When the hydroxide rises by itself: the fixed-activity assumption in zincate plating

Zinc plates on bare aluminium by displacement. The two half-reactions, both written as reductions, are

Zn(OH)₄²⁻ + 2e⁻ → Zn + 4OH⁻
Al(OH)₄⁻ + 3e⁻ → Al + 4OH⁻

The cell voltage E is the zinc electrode potential minus the aluminium electrode potential, so a positive E drives plating. Both metals are pure, with activity 1. Solute activities refer to a standard concentration of 1 mol/L.

Pause and predict: each half-reaction releases four OH⁻. Does hydroxide cancel from E?

It does not, because the four OH⁻ are shared among two electrons in one case and three in the other. The Nernst equation gives

E = E° + (RT/2F) ln(a_Zn/a_OH⁴) − (RT/3F) ln(a_Al/a_OH⁴)

where a_Zn and a_Al are the activities of zincate and aluminate. Collecting the logarithms,

E = E° − (RT/F) [ (2/3) ln a_OH + (1/3) ln a_Al − (1/2) ln a_Zn ]   (1)

Where the assumption enters

Hold a_Al and a_Zn fixed and differentiate (1):

∂E/∂ln a_OH = −(2/3)(RT/F)

At 298.15 K this is −39.4 mV per decade of hydroxide activity. The assumption entered when two of the three logarithms were treated as constants. It describes a bath in which hydroxide is changed and the other two activities are held.

Now let the plating reaction itself change the hydroxide. Three zinc half-reactions forward and two aluminium half-reactions backward balance the electrons:

2Al + 3Zn(OH)₄²⁻ → 2Al(OH)₄⁻ + 3Zn + 4OH⁻

Pause and predict: if the aluminate concentration rises by x, what happens to the other two concentrations?

Hydroxide rises by 2x and zincate falls by 3x/2. Neither held activity stays fixed.

Dropping the assumption

Let A, Z and H be the concentrations of aluminate, zincate and free hydroxide at the start of the step. The premises are a well-mixed bath of constant volume and temperature, displacement as the sole reaction, no replenishment, and constant activity coefficients. Each change in ln a then equals the change in ln c, and (1) gives

ΔE = −(RT/F) [ (2/3) ln(1 + 2x/H) + (1/3) ln(1 + x/A) − (1/2) ln(1 − 3x/(2Z)) ]   (2)

Pause and predict: do the aluminate and zincate terms oppose the hydroxide term or reinforce it?

Expand each logarithm to first order in x:

hydroxide term: −(RT/F) · 4x/(3H)
correction: −(RT/F) · [ (1/3)(x/A) + (3/4)(x/Z) ]

All the contributions are negative, so the correction reinforces the loss of voltage. Dividing the correction by the hydroxide term removes x:

r = (1/4)(H/A) + (9/16)(H/Z)   (3)

The slope along the path that the reaction follows is therefore

dE/d ln a_OH = −(2/3)(RT/F)(1 + r)

The fixed-activity result is the case r = 0.

How large it is in the aged bath

The bath has aged to A = 0.1 mol/L. For a model bath, take assumed values H = 3 mol/L and Z = 0.5 mol/L at that same moment.

Pause and predict: is r a small fraction, or larger than 1?

Equation (3) gives

aluminate part, (1/4)(H/A): 7.50
zincate part, (9/16)(H/Z): 3.38
total r: 10.9

The correction exceeds the term it corrects, and aluminate supplies the larger part of it. The relative changes in concentration are x/A for aluminate, 3x/(2Z) for zincate and 2x/H for hydroxide, and in this bath the aluminate change is the largest of the three.

Let the aluminate rise by a further x = 0.01 mol/L. Hydroxide then rises by 0.020 mol/L and zincate falls by 0.015 mol/L. To first order, the voltage changes are

hydroxide term: −0.114 mV
correction: −1.24 mV
sum: −1.36 mV

The full logarithms in (2) give −1.32 mV, so the first-order sum differs from them by 2.6 percent for this step.

The further aluminate rise x is varied in the plot, with the starting concentrations held at A = 0.1 mol/L, H = 3 mol/L and Z = 0.5 mol/L and the temperature at 298.15 K. The full voltage loss is much larger than the loss found with the aluminate and zincate activities held fixed. The first-order sum at first overstates the full loss, but the full curve steepens as zincate runs low and finally drops below it.

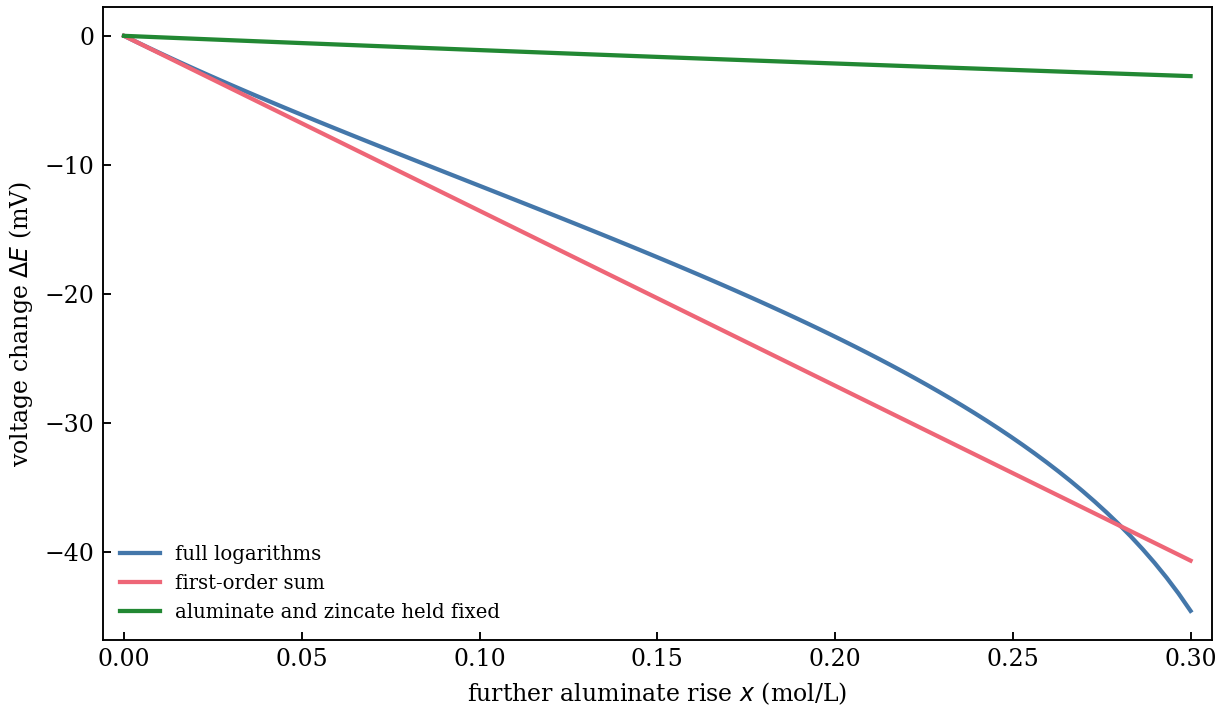

Expressed per decade, the slope at this composition is −468 mV, against −39.4 mV with the other activities fixed. The new figure is a tangent slope. Zincate runs out once hydroxide has risen by 4Z/3 = 0.667 mol/L, which is less than the rise of 9H needed for a full decade.

Pause and predict: how much aluminate would the bath need before the correction could be smaller than the hydroxide term?

That requires r < 1. Both parts of r are positive, so (1/4)(H/A) alone must be below 1, which means A > H/4. At the assumed hydroxide concentration this threshold is 0.750 mol/L, above the aluminate content of the aged bath. The condition is necessary but not sufficient, because the zincate part must also fit within r < 1.